\section*{Hydrogen as an additive in hydrogen halide etching: a one-level model}

\subsection*{1. Reaction and valence count}

An oxide MO$_y$ is etched by HX to the gas MX$_n$. The other gases are H$_2$O and H$_2$. Write
\begin{equation}
\mathrm{MO}_y(s) + a\,\mathrm{HX} + b\,\mathrm{H_2} \rightleftharpoons \mathrm{MX}_n(g) + c\,\mathrm{H_2O}.
\label{eq:reaction}
\end{equation}
Atom balances:
\begin{itemize}
\item O: $c=y$.
\item X: $a=n$.
\item H: $a+2b=2c$.
\end{itemize}
Hence
\begin{equation}
a=n,\qquad c=y,\qquad b=y-\frac{n}{2}.
\label{eq:b}
\end{equation}
A negative $b$ means that H$_2$ is a product.

Valence convention: O counts $-2$, X counts $-1$, H counts $+1$ in HX and H$_2$O and $0$ in H$_2$. The metal valence is then $2y$ in the solid and $n$ in the gas, so that
\begin{equation}
b=\frac{2y-n}{2}=\frac{\text{valence in solid}-\text{valence in gas}}{2}.
\label{eq:valence}
\end{equation}
Each H$_2$ consumed supplies two electrons. The $b$ molecules supply $2y-n$ electrons, which is the fall in metal valence.

For SiO$_2$ in HF forming SiF$_4$, $y=2$ and $n=4$. Silicon has valence 4 on both sides, $b=0$, and
\begin{equation}
\mathrm{SiO_2}(s)+4\,\mathrm{HF}\rightleftharpoons \mathrm{SiF_4}(g)+2\,\mathrm{H_2O}.
\end{equation}

\subsection*{2. The model}

Premises:
\begin{itemize}
\item Every gas is ideal. A molecule of species $i$ has mass $m_i$, classical translation and one internal level $\varepsilon_i$ of degeneracy 1.
\item The solid is pure MO$_y$ in excess. Each formula unit has one level $\varepsilon_s$, and its chemical potential is $\varepsilon_s$ at all pressures considered.
\item MX$_n$ is the one metal-bearing gas.
\item Reservoirs fix the partial pressures of HX, H$_2$O and H$_2$ at temperature $T$.
\end{itemize}
The model thus has one level for the solid and one for each of four gases.

The momentum integral gives the translational partition function per volume:
\begin{equation}
\frac{1}{h^3}\int_0^\infty 4\pi p^2 e^{-p^2/2m_ik_BT}\,dp
=\frac{(2\pi m_ik_BT)^{3/2}}{h^3}=\frac{1}{\Lambda_i^3},
\qquad \Lambda_i=\frac{h}{\sqrt{2\pi m_ik_BT}} .
\end{equation}
In this integral $p$ is momentum; below, $p_i$ is a partial pressure. Define the pressure scale $Q_i=k_BT/\Lambda_i^3$. The mean density of an ideal gas at chemical potential $\mu_i$ is $\Lambda_i^{-3}e^{(\mu_i-\varepsilon_i)/k_BT}$. Multiplication by $k_BT$ gives $p_i$, and therefore
\begin{equation}
\mu_i=\varepsilon_i+k_BT\ln\frac{p_i}{Q_i}.
\label{eq:mu}
\end{equation}

\subsection*{3. Closed solution}

Let a volume $V$ hold $N$ molecules of MX$_n$. To form them, $N$ units leave the solid, $nN$ HX and $bN$ H$_2$ leave the reservoirs, and $yN$ H$_2$O enter their reservoir. The statistical weight relative to $N=0$ is
\begin{equation}
w_N=\frac{\zeta^N}{N!},\qquad
\zeta=\frac{V}{\Lambda_{\mathrm{MX}_n}^3}
\exp\!\left[-\frac{\varepsilon_{\mathrm{MX}_n}-\varepsilon_s-n\mu_{\mathrm{HX}}-b\mu_{\mathrm{H_2}}+y\mu_{\mathrm{H_2O}}}{k_BT}\right].
\end{equation}
The sum over $N$ is $e^{\zeta}$, and the mean is
\begin{equation}
\langle N\rangle=\frac{\sum_N N\zeta^N/N!}{\sum_N \zeta^N/N!}=\zeta .
\end{equation}
The pressure is $p_{\mathrm{MX}_n}=\zeta k_BT/V$, in which $V$ cancels. Insert \eqref{eq:mu} for the three reservoir gases and collect the levels in
\begin{equation}
\Delta_n=\varepsilon_{\mathrm{MX}_n}+y\,\varepsilon_{\mathrm{H_2O}}-\varepsilon_s-n\,\varepsilon_{\mathrm{HX}}-b\,\varepsilon_{\mathrm{H_2}} .
\end{equation}
The result is
\begin{equation}
p_{\mathrm{MX}_n}=Q_{\mathrm{MX}_n}e^{-\Delta_n/k_BT}
\left(\frac{p_{\mathrm{HX}}}{Q_{\mathrm{HX}}}\right)^{n}
\left(\frac{p_{\mathrm{H_2O}}}{Q_{\mathrm{H_2O}}}\right)^{-y}
\left(\frac{p_{\mathrm{H_2}}}{Q_{\mathrm{H_2}}}\right)^{y-n/2}.
\label{eq:closed}
\end{equation}
At fixed $T$, $p_{\mathrm{HX}}$ and $p_{\mathrm{H_2O}}$,
\begin{equation}
\frac{\partial \ln p_{\mathrm{MX}_n}}{\partial \ln p_{\mathrm{H_2}}}=y-\frac{n}{2}.
\label{eq:slope}
\end{equation}
\textbf{Valence rule.} Hydrogen raises the equilibrium pressure of MX$_n$ if and only if $n<2y$, that is, if the metal valence falls. It has no effect if $n=2y$ and lowers the pressure if $n>2y$.

\subsection*{4. Why hydrogen cancels for SiO$_2$}

Equilibrium among the gases and with the solid fixes the potentials of the atoms:
\begin{equation}
\mu_{\mathrm{O}}=\mu_{\mathrm{H_2O}}-\mu_{\mathrm{H_2}},\qquad
\mu_{\mathrm{X}}=\mu_{\mathrm{HX}}-\tfrac12\mu_{\mathrm{H_2}},\qquad
\mu_{\mathrm{M}}=\varepsilon_s-y\mu_{\mathrm{O}} .
\end{equation}
Raise $\mu_{\mathrm{H_2}}$ by $\delta$ at fixed $\mu_{\mathrm{HX}}$ and $\mu_{\mathrm{H_2O}}$. Then $\mu_{\mathrm{O}}$ falls by $\delta$, $\mu_{\mathrm{M}}$ rises by $y\delta$, and $\mu_{\mathrm{X}}$ falls by $\delta/2$. For the halide,
\begin{equation}
\delta\mu_{\mathrm{MX}_n}=y\delta-\frac{n}{2}\,\delta .
\end{equation}
Hydrogen makes the metal more available and the halogen less available. For SiF$_4$ the two terms are $+2\delta$ and $-2\delta$.

At 600 K, raising $p_{\mathrm{H_2}}$ from 100 to 1000 Pa gives $\delta=k_BT\ln(p'_{\mathrm{H_2}}/p_{\mathrm{H_2}})$ = 119 meV, where the prime marks the higher pressure. The silicon potential rises by 238 meV, and the four fluorine potentials together fall by the same amount.

\subsection*{5. Numbers}

Conditions: $T$ = 600 K, $p_{\mathrm{HF}}$ = 1000 Pa, $p_{\mathrm{H_2O}}$ = 100 Pa. The thermal energy $k_BT$ is 51.7 meV. Masses and thermal wavelengths:

\begin{center}
\begin{tabular}{lcc}
Gas & mass (amu) & $\Lambda$ (\AA) \\ \hline
HF & 20 & 0.159 \\
H$_2$O & 18 & 0.168 \\
H$_2$ & 2 & 0.504 \\
SiF$_4$ & 104 & 0.0699
\end{tabular}
\end{center}

The net level energy for the SiO$_2$ reaction is an assumed parameter, $\Delta_4$ = $-0.5$ eV. The absolute pressures are therefore those of the model, not measured properties of SiO$_2$.

For comparison, take two separate model dioxides MO$_2$ in HF. One forms MF$_2$ (valence falls from 4 to 2), the other MF$_6$ (valence rises from 4 to 6). Both have an assumed metal mass of 100 amu; the fluorine mass is 19 amu. The assumed net energies are $\Delta_2$ = 0.8 eV and $\Delta_6$ = $-1.6$ eV. Equation \eqref{eq:closed} gives the following halide pressures in Pa at the two hydrogen pressures:

\begin{center}
\begin{tabular}{lccccc}
Product & $n$ & $y-n/2$ & H$_2$ at 100 Pa & H$_2$ at 1000 Pa & ratio \\ \hline
MF$_2$ & 2 & $+1$ & 0.797 & 7.97 & 10 \\
SiF$_4$ & 4 & $0$ & 6.69 & 6.69 & 1 \\
MF$_6$ & 6 & $-1$ & 5.30 & 0.530 & 0.100
\end{tabular}
\end{center}

The assumed energies set the size of each row. They cancel in the ratio, which is $(p'_{\mathrm{H_2}}/p_{\mathrm{H_2}})^{y-n/2}$.

The plot below shows the three halide pressures from \eqref{eq:closed} against $p_{\mathrm{H_2}}$ on logarithmic axes, with $T$ = 600 K, $p_{\mathrm{HF}}$ = 1000 Pa, $p_{\mathrm{H_2O}}$ = 100 Pa and the assumed net energies held fixed. The lines have slopes $+1$, $0$ and $-1$: hydrogen raises the pressure of MF$_2$, leaves that of SiF$_4$ unchanged and lowers that of MF$_6$.

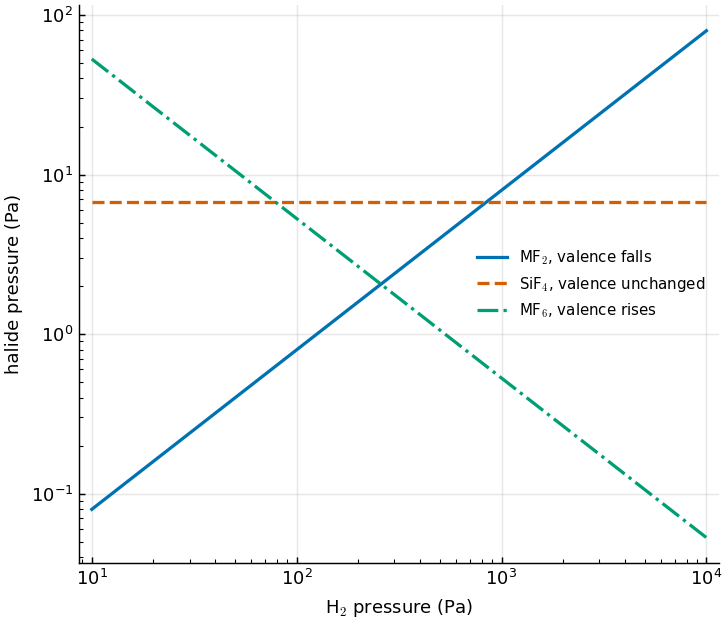

\subsection*{6. Comparison with the general statement}

Now let each ideal-gas molecule have any set of internal levels, with internal partition function $z_i(T)$. In \eqref{eq:mu}, $\varepsilon_i$ is replaced by $-k_BT\ln z_i(T)$. For the pure solid, $\varepsilon_s$ is replaced by a chemical potential $\mu_s(T)$, still taken as independent of pressure. These replacements depend on $T$ alone. All of them enter one factor $K_n(T)$:
\begin{equation}
p_{\mathrm{MX}_n}=K_n(T)\,p_{\mathrm{HX}}^{\,n}\,p_{\mathrm{H_2O}}^{-y}\,p_{\mathrm{H_2}}^{\,y-n/2}.
\label{eq:general}
\end{equation}
The one-level model has the same exponents as \eqref{eq:general}; its simplification resides in $K_n$. With pressures in Pa, $K_n$ has the unit Pa$^{1-n/2}$.

\subsection*{7. What ``fixed HX and H$_2$O'' means}

\textbf{Dilution at fixed total pressure.} Start with a hydrogen-free mixture of HF and H$_2$O over SiO$_2$. Replace a fraction $f$ of it by H$_2$, keeping the ratio HF:H$_2$O and the total pressure of the supplied gases. Both reactive pressures are multiplied by $1-f$. Equation \eqref{eq:general} with $n=4$ and $y=2$ gives
\begin{equation}
\frac{p_{\mathrm{SiF_4}}(f)}{p_{\mathrm{SiF_4}}(0)}=(1-f)^{4-2}=(1-f)^2 .
\end{equation}
For $f$ = 0.2 the factor is 0.640. At the HF and H$_2$O pressures of Section 5, the SiF$_4$ pressure falls from 6.69 to 4.28 Pa. The loss comes from the lower HF pressure, which gives $(1-f)^4$, and is partly offset by the lower H$_2$O pressure, which gives $(1-f)^{-2}$; the hydrogen exponent is still zero.

\textbf{Closed box, SiO$_2$.} Fix the gas volume and $T$. Start with HF at $p_0$ = 1000 Pa, H$_2$ at $p_h$, no water and excess SiO$_2$. Let $\xi$ be the final SiF$_4$ pressure. Then $p_{\mathrm{H_2O}}=2\xi$ and $p_{\mathrm{HF}}=p_0-4\xi$. With $s=\xi/p_0$, \eqref{eq:general} becomes
\begin{equation}
4s^3=K_4\,p_0\,(1-4s)^4,\qquad 0<s<\tfrac14 .
\end{equation}
The left side rises with $s$ and the right side falls, so there is one root. It does not contain $p_h$. In the model $\xi$ = 22.5 Pa for any initial hydrogen pressure.

\textbf{Closed box, falling valence.} For MO$_2$ forming MF$_2$, the final pressures are $p_{\mathrm{MF_2}}=\xi$, $p_{\mathrm{H_2O}}=2\xi$, $p_{\mathrm{HF}}=p_0-2\xi$ and $p_{\mathrm{H_2}}=p_h-\xi$. With $\eta=p_h/p_0$,
\begin{equation}
4s^3=K_2\,(1-2s)^2(\eta-s),\qquad 0<s<\min\!\left(\tfrac12,\eta\right).
\end{equation}
The right side falls with $s$ and rises with $\eta$, so the root rises with $\eta$: hydrogen helps here too. For $p_h$ = 100 Pa the root is $\xi$ = 11.9 Pa; for $p_h$ = 1000 Pa it is 25.9 Pa. The ratio is 2.18, smaller than the 10 found at fixed HF and H$_2$O. In the box a larger $\xi$ leaves less HF and more water, and by \eqref{eq:general} both changes lower the equilibrium pressure of MF$_2$.

\subsection*{Summary}

\begin{itemize}
\item The hydrogen exponent is half the fall in metal valence, $y-n/2$.
\item For SiO$_2$ + HF $\to$ SiF$_4$ the exponent is zero: at fixed $T$, $p_{\mathrm{HF}}$ and $p_{\mathrm{H_2O}}$, hydrogen leaves the SiF$_4$ limit unchanged.
\item The rule holds for ideal gases over excess pure MO$_y$, with MX$_n$ as the one metal-bearing gas.
\end{itemize}